## The stoichiometric number in reversible silicon growth

Silicon is deposited from trichlorosilane and hydrogen and etched by HCl through one reversible reaction:

$$\mathrm{SiHCl_3+H_2\rightleftharpoons Si(s)+3\,HCl}.$$

The gases are ideal, with activities $a_j=p_j/p^\circ$ and $p^\circ=$ 100 kPa, and solid silicon has unit activity. Thus

$$Q=\frac{a_{\mathrm{HCl}}^3}{a_{\mathrm{SiHCl_3}}\,a_{\mathrm{H_2}}},$$

and $Q=K_{\mathrm{eq}}$ at equilibrium. The model surface is isothermal, and each of its sites is vacant ($*$) or holds H or Cl. Its mechanism is

| Step | Reaction | Occurrences per deposited Si |
|---|---|---|
| 1 | SiHCl₃ + 4\* ⇌ Si(s) + H\* + 3Cl\* | 1 |
| 2 | H₂ + 2\* ⇌ 2H\* | 1 |
| 3 | H\* + Cl\* ⇌ HCl + 2\* | 3 |

Step 1 stands for an equilibrated sequence, step 2 is equilibrated, and step 3 is elementary and controls the rate. The surface is in a steady state.

The partial pressures at the surface are 4 kPa SiHCl₃, 90 kPa H₂ and 6 kPa HCl. The model has an assumed equilibrium constant $K_{\mathrm{eq}}=$ 0.05 and an assumed forward growth speed $G_f=$ 30 nm/s. Here $G_f$ is the growth speed in the limit $p_{\mathrm{HCl}}\to0$ at the stated SiHCl₃ and H₂ pressures.

### Wrong attempt

*This attempt is wrong.* One step controls the rate, so its reverse and forward rates are given the ratio

$$\frac{r_-}{r_+}=\frac{Q}{K_{\mathrm{eq}}}. \qquad\text{(wrong)}$$

The growth speed would then be

$$G=G_f\left(1-\frac{Q}{K_{\mathrm{eq}}}\right). \qquad\text{(wrong)}$$

With $Q/K_{\mathrm{eq}}=$ 0.120, this gives the wrong answer $G=$ 26.4 nm/s.

### The symptom

Write the same reaction per HCl molecule:

$$\tfrac13\mathrm{SiHCl_3}+\tfrac13\mathrm{H_2}\rightleftharpoons\tfrac13\mathrm{Si(s)}+\mathrm{HCl}.$$

The reaction quotient and equilibrium constant become $Q^{1/3}$ and $K_{\mathrm{eq}}^{1/3}$. The same recipe now gives 15.2 nm/s. One gas over one surface has received two growth speeds, although only the notation has changed.

### The faulty line

The fault is $r_-/r_+=Q/K_{\mathrm{eq}}$. It assigns the free-energy change of the whole reaction to one occurrence of step 3. The reaction as first written contains three occurrences, so it requires $\sigma=3$, not $\sigma=1$.

### Mended derivation

Let step $i$ occur $\sigma_i$ times per overall reaction and change the free energy by $\Delta\mu_i$ per occurrence. Adding the steps gives

$$k_BT\ln\frac{Q}{K_{\mathrm{eq}}}=\sum_i\sigma_i\,\Delta\mu_i=\sigma\,\Delta\mu_r,$$

where $r$ labels the controlling step and $\sigma=\sigma_r>0$. The other terms vanish because those steps are equilibrated.

For an elementary step with mass-action rates, the ratio of the rate constants equals the step's equilibrium constant. Hence $\Delta\mu_r=k_BT\ln(r_-/r_+)$, and

$$\frac{r_-}{r_+}=\left(\frac{Q}{K_{\mathrm{eq}}}\right)^{1/\sigma}.$$

In the steady state the controlling step has net rate $r_+-r_-=\sigma R$, where $R$ is the net rate of the overall reaction. With $R_f=r_+/\sigma$,

$$\boxed{R=R_f\left[1-\left(\frac{Q}{K_{\mathrm{eq}}}\right)^{1/\sigma}\right]}.$$

Multiplying the overall equation by $\lambda>0$ replaces $Q/K_{\mathrm{eq}}$ by $(Q/K_{\mathrm{eq}})^\lambda$ and $\sigma$ by $\lambda\sigma$. The bracket is unchanged, which removes the symptom.

The coverages confirm $\sigma=3$. Let $K_1$, $K_2$ and $K_3=k_+/k_-$ be the equilibrium constants of the three steps. Equilibrium of steps 1 and 2 gives

$$\frac{\theta_{\mathrm H}}{\theta_*}=\sqrt{K_2a_{\mathrm{H_2}}},\qquad
\left(\frac{\theta_{\mathrm H}\theta_{\mathrm{Cl}}}{\theta_*^2}\right)^3=K_1K_2\,a_{\mathrm{SiHCl_3}}a_{\mathrm{H_2}}.$$

Step 3 has $r_+=k_+\theta_{\mathrm H}\theta_{\mathrm{Cl}}$ and $r_-=k_-a_{\mathrm{HCl}}\theta_*^2$. Since $K_{\mathrm{eq}}=K_1K_2K_3^3$,

$$\frac{r_-}{r_+}=\frac{a_{\mathrm{HCl}}}{K_3\left(K_1K_2\,a_{\mathrm{SiHCl_3}}a_{\mathrm{H_2}}\right)^{1/3}}=\left(\frac{Q}{K_{\mathrm{eq}}}\right)^{1/3}.$$

The two coverage relations and $\theta_*+\theta_{\mathrm H}+\theta_{\mathrm{Cl}}=1$ contain no HCl pressure. Therefore $r_+$, and with it $G_f$, stays fixed when HCl alone is varied. The growth speed is

$$G=G_f(1-y),\qquad y=\left(\frac{Q}{K_{\mathrm{eq}}}\right)^{1/3}=\frac{p_{\mathrm{HCl}}}{p_{\mathrm{eq}}},$$

$$p_{\mathrm{eq}}=p^\circ\left(K_{\mathrm{eq}}\,a_{\mathrm{SiHCl_3}}a_{\mathrm{H_2}}\right)^{1/3}.$$

Here $p_{\mathrm{eq}}=$ 12.2 kPa. Below this HCl pressure silicon grows. Above it $Q>K_{\mathrm{eq}}$, $G$ is negative, and silicon is etched.

### Size of the error

For $y\ne1$, the wrong speed divided by the correct one is

$$\frac{1-y^3}{1-y}=1+y+y^2.$$

Both laws have the same zero and the same sign, so locating the change from growth to etching cannot expose the slip. The factor lies between 1 and 3 during growth, tends to 3 at equilibrium, and exceeds 3 during etching.

The growth speed $G$ from both laws is plotted against the HCl pressure, with SiHCl₃ held at 4 kPa, H₂ at 90 kPa, $K_{\mathrm{eq}}=$ 0.05 and $G_f=$ 30 nm/s. The correct law is a straight line, while the wrong one is a curve that lies above it during growth and below it during etching. The two meet only at zero HCl pressure and at $p_{\mathrm{eq}}$, where both change sign.

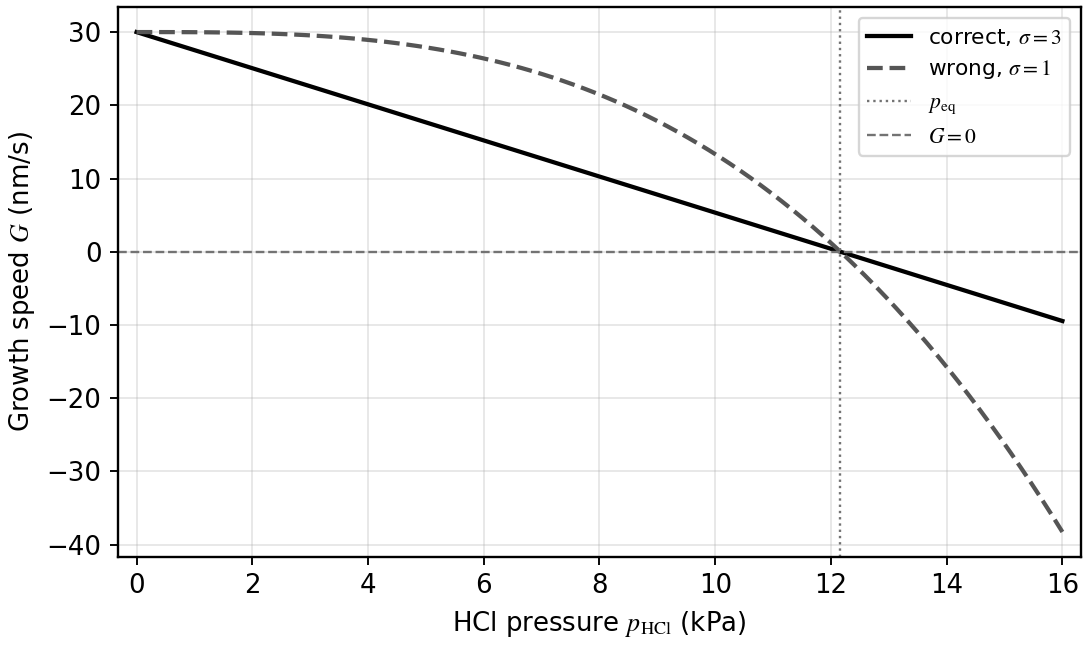

Raising HCl to 20 kPa at the same SiHCl₃ and H₂ pressures gives the second row for the model:

| HCl (kPa) | $Q/K_{\mathrm{eq}}$ | Correct $G$ (nm/s) | Wrong $G$ (nm/s) | Wrong/correct |
|---|---|---|---|---|
| 6 | 0.120 | 15.2 | 26.4 | 1.74 |
| 20 | 4.44 | −19.3 | −103 | 5.35 |

The correct growth speed in the original gas is **15.2 nm/s**. Setting $\sigma=1$ overstates it by 73.7 %.